# Selective growth on periodic stripe windows: the spreading resistance

## Premises and notation

A plane substrate at $z=0$ carries an oxide mask with parallel, infinitely long windows of width $w$ and period $P$, where $0<w<P$. The coordinate $x$ runs across the stripes, and one window is centred on $x=0$. A precursor reaches the substrate through a gas layer $0<z<d$. The model rests on five premises.

1. **Transport.** The gas layer is a stagnant, isothermal continuum. The precursor is dilute, does not react in the gas, and moves by steady Fickian diffusion with a constant coefficient $D$.
2. **Supply.** The number density $c$ of the precursor has the fixed value $c_0$ at $z=d$.
3. **Windows.** Growth is transport-limited: the windows absorb perfectly, so that $c=0$ on them. Each absorbed molecule adds one atom to the solid at the place where it arrives.
4. **Mask.** Growth is selective: the oxide neither consumes the precursor nor carries it along its surface.
5. **Geometry.** Windows and mask lie in one plane, and the rates are those of this plane surface. The density $c$ is continuous up to the boundary and has the period and the mirror symmetry of the mask.

By premise 5 it is enough to treat the cell $|x|\le P/2$, whose sides carry no flux. The problem is

$$
\begin{aligned}
&\partial_x^2c+\partial_z^2c=0 &&\text{in the cell},\\
&c=0 &&\text{at } z=0,\ |x|\le w/2,\\
&\partial_z c=0 &&\text{at } z=0,\ w/2<|x|\le P/2,\\
&\partial_x c=0 &&\text{at } x=\pm P/2,\\
&c=c_0 &&\text{at } z=d .
\end{aligned}
\tag{1}
$$

Fluxes are counted positive towards the substrate. The local flux into a window is $j(x)=D\,\partial_z c$ at $z=0$. Its mean over the window is $j_w$, and the mean flux over a whole period, mask included, is $J$. The abbreviations used are

$$
f=\frac{w}{P},\qquad a=\frac{\pi w}{2P},\qquad s=\sin a .
$$

## Statement

**Mean flux.** For a layer with $d\gg P$,

$$
J\simeq\frac{Dc_0}{d+L},\qquad L=\frac{P}{\pi}\,\ln\frac{1}{\sin(\pi w/2P)} .
\tag{2}
$$

The spreading length $L$ is fixed by the mask and does not depend on $d$, $D$ or $c_0$.

**Window flux.** The mean flux into a window is $P/w$ times the mean flux over the period:

$$
j_w=\frac{P}{w}\,J\simeq\frac{P}{w}\,\frac{Dc_0}{d+L} .
\tag{3}
$$

It is distributed across the window as

$$
j(x)\simeq\frac{Dc_0}{d+L}\,\frac{\cos(\pi x/P)}{\sqrt{s^2-\sin^2(\pi x/P)}},\qquad |x|<\frac{w}{2}.
\tag{4}
$$

**Error bound.** For any $d>0$, the true values of $J$, $j_w$ and $j(x)$ differ from the right-hand sides of (2), (3) and (4) by a fraction of at most

$$
\varepsilon=\frac{d_+-d_-}{d_-},
\tag{5}
$$

where

$$
d_-=\frac{P}{\pi}\operatorname{arsinh}\frac{\sinh(\pi d/P)}{s},\qquad
d_+=\frac{P}{\pi}\operatorname{arcosh}\frac{\cosh(\pi d/P)}{s}.
\tag{6}
$$

For large $d/P$ at fixed $f$ this bound falls exponentially:

$$
\varepsilon\simeq\frac{2P\cos^2a}{\pi\,(d+L)}\;e^{-2\pi d/P}.
\tag{7}
$$

## Proof

Steps 1 to 3 construct a harmonic function that meets the conditions on the substrate and on the sides of the cell. Steps 4 and 5 find its behaviour above the substrate, which yields $L$. Steps 6 and 7 use it to enclose the solution of (1) from above and below.

### Step 1. A conformal map of the cell

Put $\xi=\pi x/P$, $\eta=\pi z/P$ and $\zeta=\xi+i\eta$. The cell, continued to infinite height, becomes the half-strip $|\xi|<\pi/2$, $\eta>0$, and the window becomes the segment $|\xi|\le a$ of its base. The sine function,

$$
\sin\zeta=\sin\xi\,\cosh\eta+i\cos\xi\,\sinh\eta ,
\tag{8}
$$

maps this half-strip conformally and one-to-one onto the upper half-plane. The base goes to the interval $[-1,1]$ and the two sides go to the rest of the real axis. Division by the positive number $s$ maps the upper half-plane onto itself and stretches the image of the window to $[-1,1]$. The equations

$$
W=\frac{\sin\zeta}{s},\qquad \sin\Omega=W,\qquad \Omega=v+iu,
\tag{9}
$$

with $|v|<\pi/2$ and $u>0$, therefore define an analytic function $\Omega(\zeta)$ that maps the half-strip onto itself and the window onto the whole base. Its imaginary part $u$ is harmonic, is continuous up to the boundary, and obeys the Cauchy–Riemann equations

$$
\partial_\eta u=\partial_\xi v,\qquad \partial_\xi u=-\partial_\eta v .
\tag{10}
$$

### Step 2. Boundary values

On the window, $W=\sin\xi/s$ is real and lies in $[-1,1]$. Hence

$$
u=0,\qquad v=\arcsin\frac{\sin\xi}{s}\qquad(\eta=0,\ |\xi|\le a).
\tag{11}
$$

On the mask, $W$ is real with $|W|>1$, so $\Omega$ lies on a side of its half-strip:

$$
v=\pm\frac{\pi}{2},\qquad u=\operatorname{arcosh}\frac{|\sin\xi|}{s}\qquad(\eta=0,\ a<|\xi|\le\pi/2).
\tag{12}
$$

Since $v$ is constant along the mask, the first of equations (10) gives $\partial_\eta u=0$ there. On the sides of the cell, $W=\pm\cosh\eta/s$ is again real with $|W|>1$. Thus $v$ is constant along them too, and the second of equations (10) gives $\partial_\xi u=0$.

The function

$$
\varphi(x,z)=\frac{P}{\pi}\,u ,
$$

which has the dimension of a length, thus satisfies the first four lines of (1).

### Step 3. The gradient at the window

The factors $P/\pi$ cancel in the derivative, so that $\partial_z\varphi=\partial_\eta u=\partial_\xi v$. Differentiating (11) gives

$$
\partial_z\varphi\big|_{z=0}=\frac{\cos\xi}{\sqrt{s^2-\sin^2\xi}}\qquad(|\xi|<a).
\tag{13}
$$

Across the window $v$ rises from $-\pi/2$ to $\pi/2$. The mean of the gradient over one period is therefore

$$
\frac1P\int_{-w/2}^{w/2}\partial_z\varphi\big|_{z=0}\,dx=\frac1\pi\int_{-a}^{a}\partial_\xi v\,d\xi=1 .
\tag{14}
$$

### Step 4. Bounds at a given height

By (8) and (9), a line of constant $\eta$ maps in the $W$ plane onto the upper half of an ellipse with semi-axes

$$
A=\frac{\cosh\eta}{s},\qquad B=\frac{\sinh\eta}{s}
$$

along the real and imaginary directions. They satisfy $A^2-B^2=1/s^2>1$. By (8) applied to $\Omega$, a level line of $u$ is the upper half of an ellipse with semi-axes $\cosh u$ and $\sinh u$. Both grow with $u$, so the level ellipses are nested.

The level ellipse with $\sinh u=B$ has the major semi-axis $\sqrt{B^2+1}<A$ and lies within the image of the line. The level ellipse with $\cosh u=A$ has the minor semi-axis $\sqrt{A^2-1}>B$ and encloses that image. For every $\xi$, therefore,

$$
u_-(\eta)\le u\le u_+(\eta),\qquad u_-=\operatorname{arsinh}B,\quad u_+=\operatorname{arcosh}A .
\tag{15}
$$

At $z=d$ this reads $d_-\le\varphi\le d_+$, with the lengths defined in (6).

### Step 5. The spreading length

Write $q=e^{-2\eta}$, so that $A=e^\eta(1+q)/2s$ and $B=e^\eta(1-q)/2s$. The identities $\operatorname{arcosh}A=\ln(A+\sqrt{A^2-1})$ and $\operatorname{arsinh}B=\ln(B+\sqrt{B^2+1})$ give

$$
u_\pm=\eta+\ln\frac1s+\ln\frac{1\pm q+\sqrt{(1\pm q)^2\mp4s^2q}}{2}.
$$

To first order in $q$ the square root is $1\pm q\mp2s^2q$, and the argument of the last logarithm is $1\pm(1-s^2)q$. Hence

$$
u_\pm=\eta+\ln\frac1s\pm e^{-2\eta}\cos^2a+O(e^{-4\eta}).
\tag{16}
$$

Both bounds approach the same straight line. After multiplication by $P/\pi$, equations (15) and (16) show that $\varphi-z$ tends, uniformly in $x$, to the constant $(P/\pi)\ln(1/s)$. This is the length $L$ of (2).

Let $\bar\varphi(z)$ be the mean of $\varphi$ over a period. Averaging Laplace's equation, with $\partial_x\varphi=0$ on the sides, gives $\bar\varphi''=0$. The mean is thus linear in $z$ and must coincide with its asymptote:

$$
\bar\varphi(z)=z+L .
\tag{17}
$$

A mean lies between the bounds of the function averaged, so

$$
d_-\le d+L\le d_+ .
\tag{18}
$$

### Step 6. Comparison with the finite layer

Let $g$ be harmonic in the cell $0<z<d$ and continuous up to its boundary. Let it vanish on the window, have zero normal derivative on the mask and the sides, and be non-negative at $z=d$. Then $g\ge0$ throughout the cell.

To see this, suppose that $g$ had a negative minimum. It could lie neither on the window nor at $z=d$. Even reflection continues $g$ harmonically across the mask and the sides, so a minimum at any other point would be an interior minimum of a harmonic function. By the strong maximum principle $g$ would then be a negative constant, which contradicts $g=0$ on the window.

Since $d_-\le\varphi\le d_+$ at $z=d$, both $g=c_0\varphi/d_--c$ and $g=c-c_0\varphi/d_+$ meet these conditions. Therefore

$$
\frac{c_0\,\varphi}{d_+}\le c\le\frac{c_0\,\varphi}{d_-}.
\tag{19}
$$

### Step 7. The fluxes

All three members of (19) vanish on the window. Dividing by $z$ and letting $z\to0$ carries the inequalities over to the normal derivatives:

$$
\frac{Dc_0}{d_+}\,\partial_z\varphi\big|_{z=0}\le j(x)\le\frac{Dc_0}{d_-}\,\partial_z\varphi\big|_{z=0}.
\tag{20}
$$

The mask takes up nothing, so $PJ$ is the integral of $j$ over the window. With (14),

$$
\frac{Dc_0}{d_+}\le J\le\frac{Dc_0}{d_-}.
\tag{21}
$$

The ratio of $J$ to $Dc_0/(d+L)$ thus lies between $(d+L)/d_+$ and $(d+L)/d_-$. By (18), each of these differs from unity by at most $(d_+-d_-)/d_-$. This proves (2) with the bound (5). The same argument applied to (20), with the gradient (13), proves (4).

The uptake per period and per unit length of stripe equals both $PJ$ and $wj_w$, which proves (3). Finally, (16) gives $d_+-d_-\simeq(2P/\pi)\,e^{-2\pi d/P}\cos^2a$ and $d_-\simeq d+L$, which proves (7). ∎

## Consequences for a thick layer

**Two resistances in series.** By (18) and (19), $c\simeq c_0\varphi/(d+L)$. With (17), the mean density in the plane of the substrate is $c_0L/(d+L)\simeq JL/D$, and the remaining drop across the layer is $Jd/D$. Define the transport resistance as $c_0/J$. It is the sum

$$
\frac{c_0}{J}\simeq\frac dD+\frac LD
$$

of the resistance $d/D$ of the layer over an unmasked surface and the spreading resistance $L/D$ of the pattern.

**Narrow and wide windows.** For $f\to0$, $\sin a\simeq a$. For $f\to1$, $\sin a=\cos[\pi(1-f)/2]$, and $-\ln\cos y\simeq y^2/2$ for small $y$. These give

$$
L\simeq\frac P\pi\ln\frac{2P}{\pi w}\quad(f\to0),\qquad
L\simeq\frac{\pi P}{8}\,(1-f)^2\quad(f\to1).
$$

The spreading length grows logarithmically as the windows narrow, and it vanishes quadratically with the masked fraction.

The open fraction $f$ alone fixes the ratio $L/P$, which is plotted from (2) together with its two limiting forms. Both forms lie below the full curve and merge with it at their own ends of the range. The narrow-window form falls short by 2.7 % at $f=1/4$, and the wide-window form by 2.6 % at $f=3/4$.

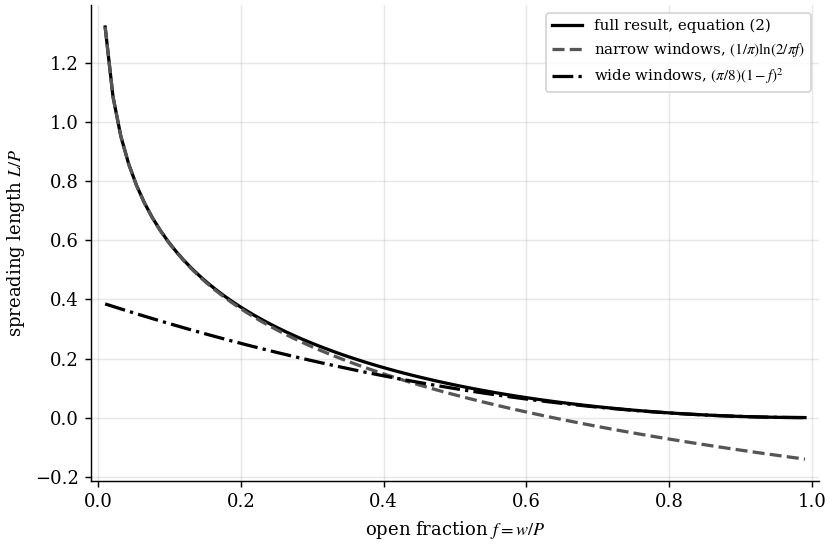

**Dependence of the growth rate on the pattern.** If the solid holds $n$ atoms per unit volume, premise 3 makes the mean growth rate in a window $G_w=j_w/n$. An unmasked surface has a linear density profile and grows at $G_0=Dc_0/(nd)$. By (3) the enhancement is

$$
\frac{G_w}{G_0}\simeq E=\frac1f\,\frac{d}{d+L}.
\tag{22}
$$

Because $L>0$, $E$ is less than $1/f$. The inequalities $\sin(\pi f/2)>f$ and $\ln(1/f)<(1-f)/f$, valid for $0<f<1$, give $fL<(1-f)P/\pi$. Hence $f(d+L)<d$ whenever $d\ge P/\pi$, and then $1<E<1/f$. At fixed $f$ the length $L$ is proportional to $P$, so of two masks with the same open fraction the finer one has the higher window growth rate.

**Profile within a window.** The shape factor in (4) can be written as $(1-\cos^2a/\cos^2\xi)^{-1/2}$. It is smallest at the centre, where

$$
\frac{j(0)}{j_w}\simeq\frac{f}{\sin(\pi f/2)},
\tag{23}
$$

and rises towards the edges. Since $s^2-\sin^2\xi=\sin(a-\xi)\sin(a+\xi)$, it diverges as the inverse square root of the distance from an edge, while its integral (14) stays finite. By (11), the central part $|x|<b$ of a window receives the share

$$
S(b)\simeq\frac2\pi\arcsin\frac{\sin(\pi b/P)}{s}
\tag{24}
$$

of the uptake.

## Illustration: silicon from trichlorosilane

Consider a model of silicon epitaxy in oxide windows in which the overall reaction

$$
\mathrm{SiHCl_3+H_2\to Si+3\,HCl}
$$

is taken to run irreversibly on the windows under premises 1 to 5. The gas is hydrogen at $T$ = 1400 K and $p$ = 100 kPa, with a trichlorosilane mole fraction $X$ = 0.1 % at the top of the layer. The windows have $w$ = 0.2 mm and $P$ = 2 mm.

Three round parameters are assumed: a diffusion coefficient $D$ = 4 cm²/s, a layer thickness $d$ = 6 mm, and an atomic density of the solid $n$ = 5 × 10²² cm⁻³. The results below belong to this model.

The ideal gas law gives $c_0=Xp/(k_BT)$ = 5.17 × 10¹⁵ cm⁻³. The open fraction is $f$ = 0.10, so that $s$ = 0.156 and the spreading length is $L$ = 1.18 mm. The bound (5) on the relative error of the fluxes is $\varepsilon$ = 1.1 × 10⁻⁹.

| Quantity | Formula | Value |
|---|---|---|
| Mean flux over a period | $J$, equation (2) | 2.88 × 10¹⁶ cm⁻² s⁻¹ |
| Mean flux into a window | $j_w$, equation (3) | 2.88 × 10¹⁷ cm⁻² s⁻¹ |
| Growth rate without a mask | $G_0=Dc_0/(nd)$ | 6.90 nm/s |
| Mean growth rate in a window | $G_w=j_w/n$ | 57.6 nm/s |
| Growth rate at the window centre | $j(0)/n$, equation (23) | 36.8 nm/s |

The spreading resistance makes up 16.4 % of the total. With 10 % of its area open, the masked substrate therefore takes up 83.6 % as much silicon as an unmasked one, and the enhancement (22) is $E$ = 8.36, against its upper limit $1/f$ = 10. By (24), the central half of each window receives 33.4 % of that window's uptake. Halving both $w$ and $P$ leaves the open fraction unchanged, halves $L$, and raises the mean window growth rate by 9.0 %, to 62.8 nm/s.